## Stability of a suboxide and its disproportionation temperature

A metal M forms three solids MO$_c$, MO$_a$ and MO$_b$ with $0\le c<a<b$. The lower phase MO$_c$ is the metal itself when $c=0$. The problems below find when the suboxide MO$_a$ has a range of oxygen pressure of its own, and at which temperature that range closes.

**Conventions and premises.** The solids are pure and have fixed compositions, and their Gibbs energies do not depend on the gas pressure. Oxygen is an ideal gas with standard pressure $p^\circ=1$ bar. The oxygen potential, per mole of O$_2$, is

$$\mu = RT\ln\frac{p_{\mathrm{O_2}}}{p^\circ}.$$

The symbol $g_x$ denotes the Gibbs energy of formation of MO$_x$ per mole of M, from M and O$_2$ at $p^\circ$ and the temperature $T$. Thus $g_0=0$. No solids other than the three named compete.

### Problem 1. Balancing the disproportionation

The suboxide decomposes into its two neighbours without exchanging oxygen with the gas. Find the balanced reaction.

**Solution.** Let one mole of MO$_a$ give $y$ moles of MO$_c$ and $z$ moles of MO$_b$. The balances of M and O are

$$y+z=1,\qquad cy+bz=a.$$

Inserting $y=1-z$ in the second gives $c+(b-c)z=a$, so that

$$z=\frac{a-c}{b-c},\qquad y=\frac{b-a}{b-c}.$$

Both are positive because $c<a<b$. Multiplication by $b-c$ gives

$$(b-c)\,\mathrm{MO}_a=(b-a)\,\mathrm{MO}_c+(a-c)\,\mathrm{MO}_b .$$

For a metallic lower phase, $c=0$, this becomes $b\,\mathrm{MO}_a=(b-a)\,\mathrm{M}+a\,\mathrm{MO}_b$. The Gibbs energy of the reaction as written is

$$\Delta G_d=(b-a)g_c+(a-c)g_b-(b-c)g_a .$$

The formation energies refer to the same elements on both sides, so the reference cancels.

### Problem 2. The oxygen potential of two coexisting oxides

Find the oxygen potential $\mu_{xy}$ at which MO$_x$ and MO$_y$ coexist, with $x<y$. Show which of the two is preferred on either side of it.

**Solution.** Forming one mole of MO$_x$ takes $x/2$ moles of O$_2$. When this oxygen comes from a gas at potential $\mu$ instead of from gas at $p^\circ$, the Gibbs energy of the formation reaction is

$$\omega_x(\mu)=g_x-\frac{x}{2}\mu .$$

At fixed $T$ and $\mu$, and for a given amount of M, equilibrium selects the solid with the lowest $\omega$. A mixture of solids has the weighted mean of their values and therefore cannot lie below the lowest one.

Coexistence requires $\omega_x=\omega_y$, hence

$$\mu_{xy}=\frac{2(g_y-g_x)}{y-x}.$$

This is the standard Gibbs energy of the oxidation

$$\frac{2}{y-x}\mathrm{MO}_x+\mathrm{O_2}=\frac{2}{y-x}\mathrm{MO}_y ,$$

which consumes one mole of O$_2$. Substituting $g_y-g_x=(y-x)\mu_{xy}/2$ into the difference of the two functions gives

$$\omega_y-\omega_x=\frac{y-x}{2}\,(\mu_{xy}-\mu).$$

For $\mu>\mu_{xy}$ the difference is negative and the higher oxide is preferred. For $\mu<\mu_{xy}$ the lower oxide is preferred.

### Problem 3. The stability condition

Show that MO$_a$ has a stability range exactly when $\mu_{ca}<\mu_{ab}$. Express the width of this range by the Gibbs energy of disproportionation.

**Solution.** Apply the last equation of Problem 2 to each neighbour:

- MO$_a$ lies below MO$_c$ in $\omega$ when $\mu>\mu_{ca}$.
- MO$_a$ lies below MO$_b$ in $\omega$ when $\mu<\mu_{ab}$.

Both hold together for

$$\mu_{ca}<\mu<\mu_{ab}.$$

Such a $\mu$ exists if and only if $\mu_{ca}<\mu_{ab}$. The line for oxidation *to* the suboxide must therefore lie below the line for oxidation *of* the suboxide.

For the width, split the term in $g_a$ of $\Delta G_d$ by means of $b-c=(b-a)+(a-c)$:

$$\Delta G_d=(a-c)(g_b-g_a)-(b-a)(g_a-g_c).$$

Problem 2 gives $g_b-g_a=(b-a)\mu_{ab}/2$ and $g_a-g_c=(a-c)\mu_{ca}/2$. Therefore

$$\boxed{\;\Delta G_d=\frac{(a-c)(b-a)}{2}\,(\mu_{ab}-\mu_{ca})\;}$$

The prefactor is positive. The suboxide has a stability range if and only if $\Delta G_d>0$, that is, if its disproportionation costs Gibbs energy. The condition found for a solid in contact with an oxygen reservoir thus agrees with the condition for a solid that exchanges no oxygen.

### Problem 4. What replaces an unstable suboxide

Locate the direct coexistence line $\mu_{cb}$ relative to the other two. Determine the sequence of phases on raising $\mu$ when $\Delta G_d<0$.

**Solution.** Write $g_b-g_c=(g_b-g_a)+(g_a-g_c)$ and express each difference by its oxygen potential:

$$\mu_{cb}=\frac{2(g_b-g_c)}{b-c}=\frac{(a-c)\,\mu_{ca}+(b-a)\,\mu_{ab}}{b-c}.$$

The weights are positive and add up to one, so $\mu_{cb}$ lies between $\mu_{ca}$ and $\mu_{ab}$. If two of the three lines meet at some temperature, the third passes through the same point.

Let $\Delta G_d<0$. Then $\mu_{ab}<\mu_{cb}<\mu_{ca}$, and two cases cover all oxygen potentials:

- For $\mu\le\mu_{cb}$ one has $\mu<\mu_{ca}$, so MO$_c$ is preferred to MO$_a$.
- For $\mu\ge\mu_{cb}$ one has $\mu>\mu_{ab}$, so MO$_b$ is preferred to MO$_a$.

The suboxide is stable at no oxygen potential. On raising $\mu$, MO$_c$ turns directly into MO$_b$ at $\mu_{cb}$. The lines $\mu_{ca}$ and $\mu_{ab}$ then describe metastable equilibria.

The excess of the suboxide at the direct transition follows from Problem 2:

$$\omega_a-\omega_c=\frac{a-c}{2}(\mu_{ca}-\mu_{cb})=-\frac{\Delta G_d}{b-c}\qquad(\mu=\mu_{cb}).$$

This is the Gibbs energy released when one mole of MO$_a$ disproportionates.

### Problem 5. The disproportionation temperature

Let the standard enthalpies and entropies of the two oxidations be constant over the temperature range considered. Per mole of O$_2$ consumed,

$$\mu_{ca}=H_{ca}-TS_{ca},\qquad \mu_{ab}=H_{ab}-TS_{ab}.$$

Find the temperature at which the lines meet, and the side of it on which the suboxide is stable.

**Solution.** Insert the lines into the boxed result of Problem 3. Then $\Delta G_d=\Delta H_d-T\Delta S_d$ with

$$\Delta H_d=\frac{(a-c)(b-a)}{2}(H_{ab}-H_{ca}),\qquad
\Delta S_d=\frac{(a-c)(b-a)}{2}(S_{ab}-S_{ca}).$$

For $\Delta S_d\neq0$ the lines meet where $\Delta G_d=0$:

$$\boxed{\;T_d=\frac{\Delta H_d}{\Delta S_d}=\frac{H_{ab}-H_{ca}}{S_{ab}-S_{ca}}\;}$$

The common prefactor has cancelled, so $T_d$ does not depend on how the reaction is scaled. A positive $T_d$ requires $\Delta H_d$ and $\Delta S_d$ to have the same sign. Eliminating $\Delta H_d$ gives

$$\Delta G_d=\Delta S_d\,(T_d-T).$$

The crossing temperature alone does not tell which side is the stable one. The signs do:

| $\Delta H_d$ | $\Delta S_d$ | Suboxide stable |
|---|---|---|
| positive | positive | below $T_d$ |
| negative | negative | above $T_d$ |
| positive | negative | at every $T$ in the range |
| negative | positive | at no $T$ in the range |

If the enthalpy and entropy vary with temperature, $\Delta G_d=0$ still gives $T_d=\Delta H_d(T_d)/\Delta S_d(T_d)$ for $\Delta S_d(T_d)\ne0$. This is then an equation to be solved for $T_d$.

### Problem 6. The window in a hydrogen–steam gas

A film is annealed in a mixture of H$_2$ and H$_2$O, both ideal gases, at equilibrium with each other and with O$_2$. Let $r=p_{\mathrm{H_2O}}/p_{\mathrm{H_2}}$. Find the ratio of the two values of $r$ that bound the range of the suboxide.

**Solution.** Let $G_w$ be the standard Gibbs energy of $\mathrm{H_2}+\tfrac12\mathrm{O_2}=\mathrm{H_2O}$ per mole of H$_2$O. Equilibrium requires

$$G_w+RT\ln r-\tfrac12\mu=0,\qquad\text{so}\qquad \mu=2G_w+2RT\ln r .$$

Write this for $\mu_{ab}$ and for $\mu_{ca}$ and subtract. The term $G_w$ cancels:

$$\ln\frac{r_{ab}}{r_{ca}}=\frac{\mu_{ab}-\mu_{ca}}{2RT}
=\frac{\Delta G_d}{(a-c)(b-a)RT}.$$

The relative width of the gas window thus follows from the solids' data without any data for water. With constant $\Delta H_d$ and $\Delta S_d$,

$$\frac{r_{ab}}{r_{ca}}=\exp\!\left[\frac{\Delta S_d}{(a-c)(b-a)R}\left(\frac{T_d}{T}-1\right)\right].$$

The ratio equals one at $T_d$, where the window closes.

### Problem 7. Sensitivity to the suboxide's enthalpy

The enthalpy of formation of MO$_a$ is lowered by $\varepsilon$ per mole of M, while all other enthalpies and all entropies stay fixed. Find the shift of $T_d$.

**Solution.** The suboxide enters $\Delta H_d$ with the coefficient $-(b-c)$. Lowering its enthalpy by $\varepsilon$ raises $\Delta H_d$ by $(b-c)\varepsilon$, hence

$$\delta T_d=\frac{(b-c)\,\varepsilon}{\Delta S_d}.$$

For $\Delta S_d<0$ the crossing moves down, and for $\Delta S_d>0$ it moves up. In both cases the temperature range of the suboxide grows.

The same change moves both oxidation lines, in opposite directions:

$$\delta H_{ca}=-\frac{2\varepsilon}{a-c},\qquad \delta H_{ab}=+\frac{2\varepsilon}{b-a}.$$

Their difference, divided by $S_{ab}-S_{ca}$, gives the same $\delta T_d$.

### Problem 8. W$_{18}$O$_{49}$ between WO$_2$ and WO$_3$

Apply the results to a model of a tungsten oxide film in which WO$_2$ is the lower phase, W$_{18}$O$_{49}$ the suboxide and WO$_3$ the upper phase. The two oxidation lines have the following assumed parameters, per mole of O$_2$:

| Coexisting solids | Assumed enthalpy (kJ/mol) | Assumed entropy (J/(mol K)) |
|---|---|---|
| WO$_2$ / W$_{18}$O$_{49}$ | −520 | −140 |
| W$_{18}$O$_{49}$ / WO$_3$ | −580 | −210 |

Find (a) the disproportionation reaction and its Gibbs energy in terms of the lines, (b) the disproportionation temperature and the stable side, (c) the window at 1000 K, (d) the phases at 700 K, and (e) the shift of $T_d$ when the enthalpy of W$_{18}$O$_{49}$ is lowered by 5 kJ per mole of W$_{18}$O$_{49}$.

**Solution.**

**(a) Reaction.** Per tungsten atom the compositions are $c=2$, $a=49/18$ and $b=3$. Hence

$$a-c=\tfrac{13}{18},\qquad b-a=\tfrac{5}{18},\qquad b-c=1 .$$

Problem 1, multiplied by 18, gives

$$\mathrm{W_{18}O_{49}}=5\,\mathrm{WO_2}+13\,\mathrm{WO_3}.$$

The oxygen balance is $10+39=49$. Per mole of W$_{18}$O$_{49}$, Problem 3 gives

$$\Delta G_{18}=18\cdot\frac12\cdot\frac{13}{18}\cdot\frac{5}{18}\,(\mu_{ab}-\mu_{ca})=\frac{65}{36}\,(\mu_{ab}-\mu_{ca}).$$

Here the two lines belong to the oxidations

$$18\,\mathrm{WO_2}+\tfrac{13}{2}\mathrm{O_2}=\mathrm{W_{18}O_{49}},\qquad
\mathrm{W_{18}O_{49}}+\tfrac52\mathrm{O_2}=18\,\mathrm{WO_3},$$

whose standard Gibbs energies are $\tfrac{13}{2}\mu_{ca}$ and $\tfrac52\mu_{ab}$. Taking $13/18$ of the second minus $5/18$ of the first removes O$_2$ and reproduces both the reaction and the factor $65/36$.

**(b) Temperature.** The factor $65/36$ turns the line parameters into a reaction enthalpy of −108 kJ/mol and a reaction entropy of −126 J/(mol K), per mole of W$_{18}$O$_{49}$. Their quotient is

$T_d$ = 857 K.

Both quantities are negative. By the table of Problem 5, the model's W$_{18}$O$_{49}$ is stable above $T_d$ and disproportionates below it.

**(c) and (d) Either side of the crossing.** The lines give these values, all in kJ/mol; the first two refer to one mole of O$_2$, the last to one mole of W$_{18}$O$_{49}$:

| $T$ (K) | $\mu_{ca}$ | $\mu_{ab}$ | $\Delta G_{18}$ |
|---|---|---|---|
| 1000 | −380 | −370 | 18.1 |
| 700 | −422 | −433 | −19.9 |

At 1000 K the line to the suboxide lies below the line from it. W$_{18}$O$_{49}$ is the stable solid between the oxygen pressures

- 1.42 × 10⁻²⁰ bar, where it coexists with WO$_2$, and
- 4.72 × 10⁻²⁰ bar, where it coexists with WO$_3$.

In a hydrogen–steam gas, the ratio $p_{\mathrm{H_2O}}/p_{\mathrm{H_2}}$ at the upper boundary is 1.82 times that at the lower boundary.

At 700 K the order of the lines is reversed, so W$_{18}$O$_{49}$ has no range. The boundary between the stable solids WO$_2$ and WO$_3$ follows from Problem 4:

$$\mu_{cb}=\frac{13\,\mu_{ca}+5\,\mu_{ab}}{18}.$$

Its value is −425.1 kJ per mole of O$_2$, which corresponds to an oxygen pressure of 1.92 × 10⁻³² bar. Below this pressure WO$_2$ is stable, and above it WO$_3$.

All three coexistence lines cross at one point, at $T_d$ = 857 K, when their oxygen potentials are plotted against temperature with the assumed enthalpies and entropies held fixed. To the right of the crossing, W$_{18}$O$_{49}$ is stable in the widening wedge between $\mu_{ca}$ and $\mu_{ab}$. To the left the order of these two lines is reversed, and only the line $\mu_{cb}$ between them separates stable solids.

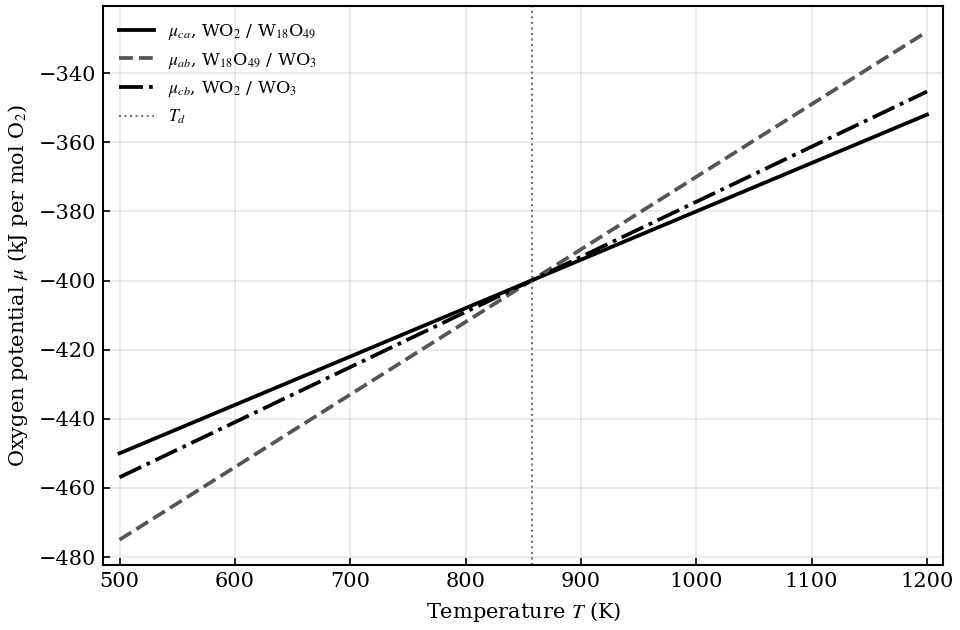

**(e) Sensitivity.** In Problem 7, $b-c=1$. Multiplying numerator and denominator by 18 turns the shift into the enthalpy lowering per mole of W$_{18}$O$_{49}$ divided by the reaction entropy per mole of W$_{18}$O$_{49}$. The shift is −39.6 K. Its negative sign means that the more strongly bound suboxide becomes stable from a lower temperature upward.

These temperatures and pressures belong to the model with the assumed line parameters. The reaction, the factor $65/36$ and the condition $\mu_{ca}<\mu_{ab}$ follow from the compositions and the stated premises alone.